# Oxygen atoms on the way to a strip chamber

**Lecturer.** A remote plasma source feeds a strip tool through a cylindrical tube. Find how many oxygen atoms per second survive the trip. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| molar flow of pure O₂ into the source | $N_m$ | 0.0008 mol/s |
| fraction of O₂ molecules dissociated at the tube inlet | $\alpha_0$ | 0.6 |
| pressure in the tube | $p$ | 150 Pa |
| gas temperature in the tube | $T$ | 350 K |
| tube radius | $r$ | 2 cm |
| tube length | $L$ | 40 cm |
| mass of an oxygen atom | $m$ | 16 amu |
| wall loss probability, an assumed model parameter | $\gamma$ | 0.002 |

The questions are:

1. What is the atom flow $N_1$ at the tube exit?
2. What would a calculation with a fixed total flow give?
3. After what length has the atom flow halved, and what further length halves it again?
4. How long does the gas take to pass through the tube?

The premises are a steady state, an ideal gas, and uniform pressure and temperature. Composition and velocity are uniform over each cross-section, and bulk flow alone carries species along the axis. The gas consists of O and O₂. Atoms disappear at the wall alone, by $2\,\mathrm{O}\to\mathrm{O_2}$, and all the O₂ formed returns to the gas.

**Student.** What exactly does $\gamma$ count: atoms lost, or molecules formed?

**Lecturer.** Atoms lost. I define $\gamma$ as the net atom flux into the wall divided by $c_\mathrm{O}\bar v/4$. Here $c_\mathrm{O}$ is the molar density of atoms and $\bar v=\sqrt{8k_BT/(\pi m)}$ is their mean thermal speed. The reference flux $c_\mathrm{O}\bar v/4$ is the one-sided flux of a Maxwellian gas.

## The loss frequency

**Student.** That is a loss per wall area. The balance along the tube needs a loss per volume.

**Lecturer.** A cylinder of radius $r$ has a side area of $2/r$ per unit volume. The atoms lost per volume and time are therefore

$$
\gamma\,\frac{c_\mathrm{O}\bar v}{4}\,\frac{2}{r}=k\,c_\mathrm{O},\qquad k=\frac{\gamma\bar v}{2r}.
$$

**Student.** Two atoms vanish for each molecule formed. Shouldn't there be a factor of 2 in front of $k$?

**Lecturer.** No, because $k c_\mathrm{O}$ already counts atoms. Molecules form at the rate $k c_\mathrm{O}/2$. The factor of 2 enters through the total flow.

## The total flow is not constant

**Student.** Mass is conserved in the tube. Why can't I keep the total flow constant?

**Lecturer.** The mass flow is constant, but the molar flow is not. Let $N_\mathrm{O}$ and $N_\mathrm{O_2}$ be the molar flows of atoms and molecules. Oxygen nuclei are conserved, and the feed brings in $2N_m$ of them, so

$$
N_\mathrm{O}+2N_\mathrm{O_2}=2N_m .
$$

Solve for $N_\mathrm{O_2}$ and add $N_\mathrm{O}$:

$$
N=N_\mathrm{O}+N_\mathrm{O_2}=N_m+\frac{N_\mathrm{O}}{2}.
$$

When all atoms have recombined, $N_\mathrm{O}=0$ and $N=N_m$. So $N_m$ is both the O₂ feed flow and the molar flow after complete recombination.

**Student.** And at the inlet?

**Lecturer.** Each dissociated molecule gives two atoms, so the inlet atom flow is $N_0=2\alpha_0N_m$, which is 9.60 × 10⁻⁴ mol/s. The total inlet flow is $N_m+N_0/2=(1+\alpha_0)N_m$, or 0.00128 mol/s.

## The balance and its integral

**Student.** With a changing flow, does the atom density still follow from the atom flow?

**Lecturer.** Yes. Let $Q$ be the local volumetric flow and $c$ the total molar density. Bulk flow carries both species at the same velocity, so $N_\mathrm{O}=c_\mathrm{O}Q$ and $N=cQ$. Dividing the two gives

$$
c_\mathrm{O}=c\,\frac{N_\mathrm{O}}{N}=\frac{c\,N_\mathrm{O}}{N_m+N_\mathrm{O}/2}.
$$

The ideal gas law gives $c=p/(RT)$. This is constant because $p$ and $T$ are uniform.

Now take a slice of tube volume $dV$. The atom flow drops across it by the number of atoms lost at its wall:

$$
\frac{dN_\mathrm{O}}{dV}=-k\,c_\mathrm{O}=-\frac{k\,c\,N_\mathrm{O}}{N_m+N_\mathrm{O}/2}.
$$

Separate the variables:

$$
\left(\frac{N_m}{N_\mathrm{O}}+\frac12\right)dN_\mathrm{O}=-k\,c\,dV .
$$

Integrate from the inlet, where $N_\mathrm{O}=N_0$, to the exit, where $N_\mathrm{O}=N_1$ and the volume passed is $V=\pi r^2L$:

$$
\boxed{\,N_m\ln\frac{N_0}{N_1}+\frac{N_0-N_1}{2}=k\,c\,V\,}
$$

**Student.** Do the units agree?

**Lecturer.** The logarithm is a pure number, so the left side is in mol/s. The right side has the units s⁻¹ · mol/m³ · m³, which is also mol/s.

## Question 1: the exit flow

**Student.** The unknown $N_1$ stands inside the logarithm and outside it. Could there be two answers?

**Lecturer.** No. Divide by $N_m$ and write $x=N_\mathrm{O}/N_m$, with inlet value $x_0=2\alpha_0$, exit value $x_1$ and $\kappa=kcV/N_m$:

$$
\ln x_1+\frac{x_1}{2}=\ln x_0+\frac{x_0}{2}-\kappa .
$$

The left side increases with $x_1$, from $-\infty$ near zero to $+\infty$, so exactly one positive $x_1$ satisfies the equation. To isolate it, subtract $\ln 2$ from both sides and exponentiate:

$$
\frac{x_1}{2}\,e^{x_1/2}=\frac{x_0}{2}\,e^{x_0/2-\kappa}.
$$

The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. On its principal branch this gives

$$
x_1=2\,W\!\left(\frac{x_0}{2}\,e^{x_0/2-\kappa}\right).
$$

**Student.** Then let me see the numbers, with units.

**Lecturer.** I print rounded values and carry the unrounded ones.

- Total density: $c=p/(RT)$ = (150 Pa) / (8.31 J/(mol K) × 350 K) = 0.0515 mol/m³, since 1 Pa = 1 J/m³.
- Mean atom speed: $\bar v=\sqrt{8k_BT/(\pi m)}$ = 681 m/s.
- Loss frequency: $k=\gamma\bar v/(2r)$ = 0.002 × (681 m/s) / (2 × 0.0200 m) = 34.0 s⁻¹.
- Tube volume: $V=\pi r^2L$ = π × (0.0200 m)² × (0.400 m) = 5.03 × 10⁻⁴ m³.
- Right side of the formula: $kcV$ = (34.0 s⁻¹) × (0.0515 mol/m³) × (5.03 × 10⁻⁴ m³) = 8.82 × 10⁻⁴ mol/s.

Dividing by $N_m$ gives $\kappa$ = 1.10. With $x_0$ = 1.20, the solution is $x_1$ = 0.551. The exit atom flow is

**$N_1=x_1N_m$ = 4.41 × 10⁻⁴ mol/s.**

The surviving fraction of the atom flow is $N_1/N_0$ = 0.459.

**Student.** Can I check that without the Lambert function?

**Lecturer.** Put $N_1$ back into the boxed formula. The logarithmic term is 6.22 × 10⁻⁴ mol/s and the linear term is 2.59 × 10⁻⁴ mol/s. Their sum is 8.82 × 10⁻⁴ mol/s, which matches $kcV$.

## Question 2: what a fixed flow would give

**Student.** I would still rather use an exponential. What happens if I freeze the total flow at its inlet value?

**Lecturer.** With a fixed total flow $N_f$, the balance becomes $dN_\mathrm{O}/dV=-kcN_\mathrm{O}/N_f$, and the exit flow is $N_0e^{-kcV/N_f}$. There are two obvious choices for $N_f$:

| Calculation | Exit atom flow in mol/s |
|---|---|
| $N_f=(1+\alpha_0)N_m$, the inlet total | 4.82 × 10⁻⁴ |
| changing flow, boxed formula | 4.41 × 10⁻⁴ |
| $N_f=N_m$, the fully recombined total | 3.19 × 10⁻⁴ |

**Student.** The correct value lies between the other two. Is that an accident of these data?

**Lecturer.** It follows from the formula. Divide the boxed equation by $\ln(N_0/N_1)$ and define

$$
\bar N=N_m+\frac12\,\frac{N_0-N_1}{\ln(N_0/N_1)},\qquad\text{so that}\qquad N_1=N_0\,e^{-kcV/\bar N}.
$$

The fraction in $\bar N$ is the logarithmic mean of the two atom flows. It can be written as

$$
\frac{N_0-N_1}{\ln(N_0/N_1)}=\frac{\int_{N_1}^{N_0}n\,(dn/n)}{\int_{N_1}^{N_0}dn/n},
$$

which is an average of $n$ with the positive weight $1/n$. It therefore lies between $N_1$ and $N_0$. Hence $\bar N$ is larger than $N_m$ and smaller than $N_m+N_0/2$. A larger fixed flow gives a larger exit flow, so the inlet total overestimates $N_1$ and the recombined total underestimates it.

The curve for the changing flow leaves the inlet along the exponential for the inlet total, then drops below it, and stays above the exponential for the recombined total. Plotted is the remaining fraction of the atom flow, $N_\mathrm{O}/N_0$, against the distance from the inlet. All three curves hold $N_m$ = 0.0008 mol/s, $\alpha_0$ = 0.6, $p$ = 150 Pa, $T$ = 350 K, $r$ = 2 cm and $\gamma$ = 0.002 fixed.

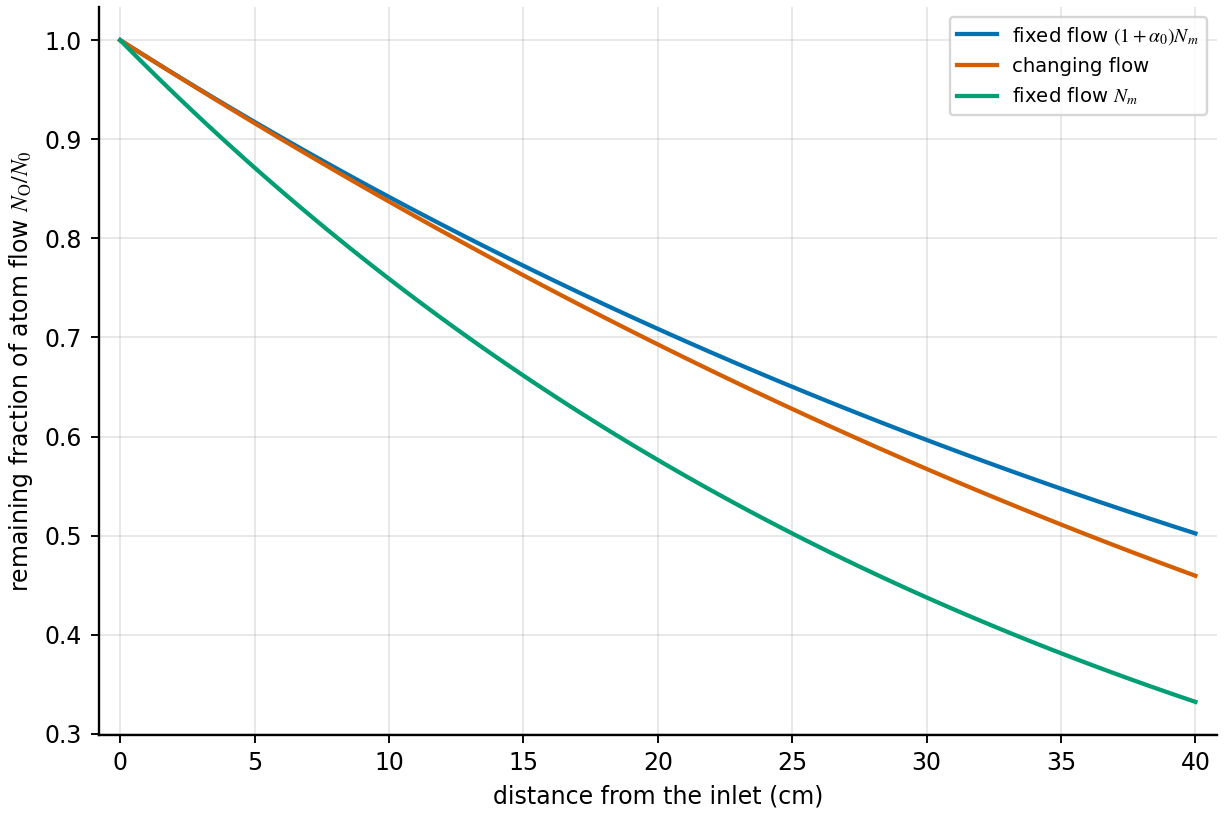

**Student.** So your exponential needs $\bar N$, and $\bar N$ needs the answer.

**Lecturer.** Yes. That form interprets the result, and the boxed equation supplies it. Here $\bar N$ = 0.00113 mol/s.

**Student.** Suppose I know $N_0$ and $N_1$ and want $\gamma$. Does the frozen inlet flow do harm there?

**Lecturer.** It gives too large a $\gamma$. The frozen-flow formula yields $k_f=(N_m+N_0/2)\ln(N_0/N_1)/(cV)$, while the changing flow yields $k=\bar N\ln(N_0/N_1)/(cV)$. Since $k$ is proportional to $\gamma$,

$$
\frac{\gamma_f}{\gamma}=\frac{N_m+N_0/2}{\bar N}>1 .
$$

With the exit flow of this problem, the frozen inlet flow returns $\gamma_f$ = 0.00226 instead of the assumed 0.002. That is an excess of 12.9 percent.

**Student.** When may I drop the linear term altogether?

**Lecturer.** The ratio of the linear term to the logarithmic term is the logarithmic mean divided by $2N_m$. The logarithmic mean is smaller than $N_0=2\alpha_0N_m$, so the ratio is smaller than $\alpha_0$. The inlet dissociation fraction thus bounds the relative size of the linear term. In this tube the ratio is 0.417, against the bound of 0.6.

## Question 3: halving lengths

**Student.** First-order loss has a constant half-life. Doesn't that give a constant halving length?

**Lecturer.** It would if the gas velocity were constant. Apply the boxed formula between the flows $N_0$ and $N_0/2$. The logarithm is $\ln2$ and the linear term is $N_0/4$, so

$$
L_1=\frac{N_m\ln2+N_0/4}{k\,c\,\pi r^2}.
$$

For the next halving, from $N_0/2$ to $N_0/4$, the linear term is $N_0/8$:

$$
L_2=\frac{N_m\ln2+N_0/8}{k\,c\,\pi r^2}.
$$

The numerators are in mol/s. The denominators are in s⁻¹ · mol/m³ · m², which is mol/(m s), so both quotients are lengths. The results are **$L_1$ = 36.0 cm** and **$L_2$ = 30.6 cm**.

**Student.** The two lengths add up to more than the tube you gave me.

**Lecturer.** They do: the sum is 66.7 cm, and the tube is 40 cm long. The first halving happens inside the tube. The second refers to a tube extended with the same radius, wall, pressure and temperature.

**Student.** Why is the second length shorter?

**Lecturer.** The velocity is $Q/(\pi r^2)=N/(c\,\pi r^2)$. As atoms recombine, $N$ falls and the gas slows down. It then covers less length during one half-life.

## Question 4: transit time

**Student.** If the velocity changes, I can't divide the length by the inlet velocity to get the time.

**Lecturer.** Right. Add up the times for the slices instead. A slice $dV$ takes the time $dt=dV/Q=c\,dV/N$. The atom balance then reads

$$
\frac{dN_\mathrm{O}}{N_\mathrm{O}}=-k\,\frac{c\,dV}{N}=-k\,dt .
$$

Its integral over the tube gives the transit time

$$
\tau=\frac1k\ln\frac{N_0}{N_1}.
$$

With the numbers, $\tau$ = 0.778 / (34.0 s⁻¹) = **22.9 ms**. The inlet velocity would give $cV/(N_m+N_0/2)$ = 20.2 ms, which is too short because the gas slows down.

**Student.** So the atom flow is exponential in time after all. Then the atom density must be exponential too?

**Lecturer.** The flow is, the density is not. Let $y=N_\mathrm{O}/N$ be the mole fraction of atoms, so that $c_\mathrm{O}=cy$. From $N=N_m+N_\mathrm{O}/2$ we get $dN/dt=-kN_\mathrm{O}/2$, and therefore

$$
\frac{d\ln c_\mathrm{O}}{dt}=\frac{d\ln N_\mathrm{O}}{dt}-\frac{d\ln N}{dt}=-k+\frac{k\,y}{2}=-k\left(1-\frac y2\right).
$$

Recombination removes atoms, but it also shrinks the gas volume at constant pressure. The shrinkage partly offsets the fall in density.

**Student.** What does that do to the ratio between exit and inlet?

**Lecturer.** The mole fraction goes from 0.750 at the inlet to 0.432 at the exit. The atom density at the exit is thus 0.576 of its inlet value, while the atom flow is 0.459 of its inlet value. The chamber receives 4.41 × 10⁻⁴ mol/s of atoms together with $N_m-N_1/2$ = 5.79 × 10⁻⁴ mol/s of O₂.